## Ionisation of a trace element: a wrong attempt and its repair

**Beside the premises.** Atoms (a), singly charged ions (i) and electrons (e) form ideal classical gases in local equilibrium, without a magnetic field. The plasma fixes the electron density $n_e$. Double ionisation and lowering of the ionisation energy $E_i$ are neglected, and atom and ion are given equal masses.

Take $T$ = 7000 K and $n_e$ = 10²¹ m⁻³. Zinc is represented by a model atom with an assumed $E_i$ = 9.4 eV, assumed ground-level degeneracies of 1 (atom) and 2 (ion), and no excited levels. The numerical results belong to this model.

**Beside the thermal wavelength.** Translation in a volume $V$ contributes the partition function $V/\lambda_j^3$ for species $j$, where

$$\lambda_j^{-3}=\frac{4\pi}{h^3}\int_0^\infty p^2e^{-p^2/2m_jkT}\,dp=\left(\frac{2\pi m_jkT}{h^2}\right)^{3/2}.$$

**Beside the wrong attempt.** Give each species the chemical potential

$$\mu_j=\varepsilon_j+kT\ln(n_j\lambda_j^3),\qquad\text{(1, wrong)}$$

with ground energies satisfying $\varepsilon_i+\varepsilon_e-\varepsilon_a=E_i$. In the equilibrium condition $\mu_a=\mu_i+\mu_e$ the heavy-particle wavelengths cancel, leaving

$$\frac{n_in_e}{n_a}=S_0,\qquad S_0\equiv\lambda_e^{-3}e^{-E_i/kT}.\qquad\text{(2, wrong)}$$

The ionised fraction $n_i/(n_i+n_a)$ comes out as $f_0=S_0/(n_e+S_0)$ = 19.4 %, which is wrong.

**Beside the symptom.** Relabel the same gas, treating the ion's two states and the electron's two spin orientations as separate species, with densities $n_i/2$ and $n_e/2$. The same rule now gives

$$\frac{(n_i/2)(n_e/2)}{n_a}=S_0,$$

so $n_in_e/n_a=4S_0$, contradicting (2). A change of labels cannot shift an equilibrium: states have been miscounted.

**Beside the faulty line.** Equation (1) allows each particle a single internal state. It omits the internal partition function

$$Z_j=\sum_r g_{jr}\,e^{-E_{jr}/kT},$$

where level $r$ has degeneracy $g_{jr}$ and energy $E_{jr}$ above that species' own ground level. Spin gives the free electron $Z_e=2$; the model has $Z_a$ = 1 and $Z_i$ = 2.

**Beside the mended derivation.** For $N$ identical particles, with the species index dropped, the partition function is $Q=(ZVe^{-\varepsilon/kT}/\lambda^3)^N/N!$. For large $N$, Stirling's formula gives the free energy

$$A=-kT\ln Q=N\varepsilon+NkT\left[\ln\frac{N\lambda^3}{VZ}-1\right].$$

Differentiating with respect to $N$ at fixed $T$ and $V$ replaces (1) by

$$\mu_j=\varepsilon_j+kT\ln\frac{n_j\lambda_j^3}{Z_j}.$$

Separating a doublet into two species now halves both $n_j$ and $Z_j$, leaving $\mu_j$ unchanged and removing the symptom. The equilibrium condition yields the Saha equation,

$$\frac{n_in_e}{n_a}=S=2\,\frac{Z_i}{Z_a}\left(\frac{2\pi m_ekT}{h^2}\right)^{3/2}e^{-E_i/kT}.$$

Since $n_e$ is fixed, $n_i/n_a=S/n_e$ determines the ionised fraction directly:

$$\boxed{f=\frac{S}{n_e+S}}$$

Half ionisation occurs at $S=n_e$.

**Beside the size of the error.** The missing factor is $G=S/S_0=2Z_i/Z_a$ = 4. In the table, the last column is the temperature of half ionisation at the same $n_e$.

| State count | Saha constant (m⁻³) | Ionised (%) | Temperature (K) |
|---|---|---|---|
| Both factors omitted (wrong) | 2.41 × 10²⁰ | 19.4 | 7633 |
| Either spin or $Z_i/Z_a$ omitted (wrong) | 4.83 × 10²⁰ | 32.6 | 7311 |
| Mended | 9.66 × 10²⁰ | 49.1 | 7014 |

The fractions differ by the factor

$$\frac{f}{f_0}=\frac{G(n_e+S_0)}{n_e+GS_0},$$

which tends to $G$ for weak ionisation and to 1 for nearly complete ionisation. Here the attempt misses 29.7 percentage points, and a total element density inferred from the ion density as $n_i/f_0$ is too high by a factor of 2.53.

At which temperatures does the miscount matter most? The plot shows the ionised fraction against $T$ for the three state counts, with $n_e$ = 10²¹ m⁻³ and $E_i$ = 9.4 eV held fixed. Omitting both factors moves half ionisation from 7014 K to 7633 K, so the gap in percentage points is widest on the steep rise, although the ratio $f/f_0$ is largest at the cold end, where both fractions are small.

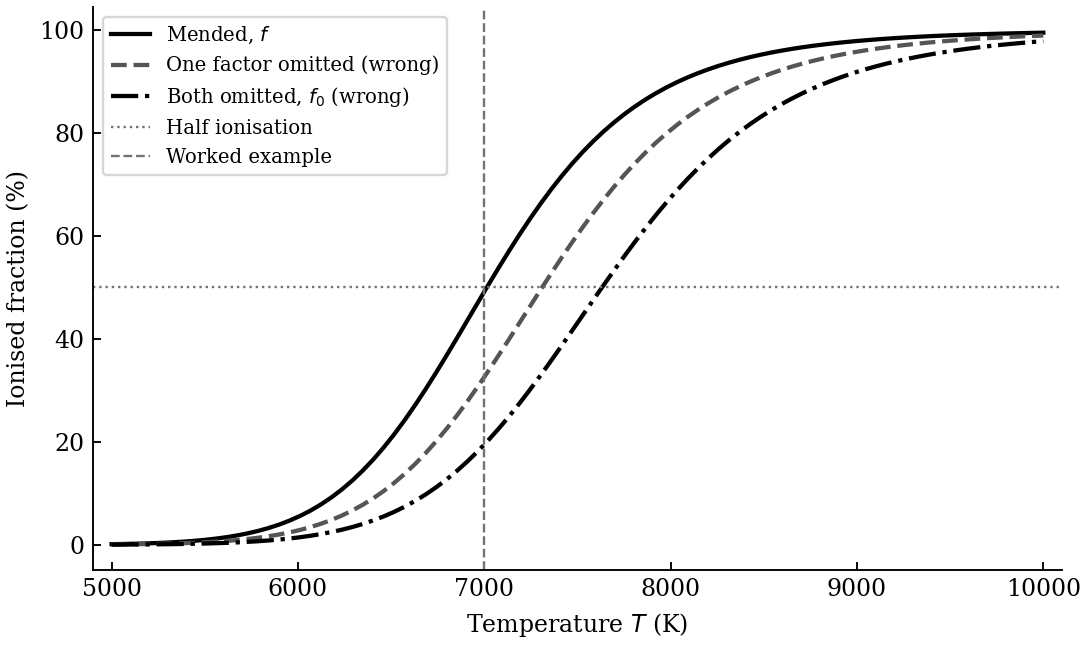

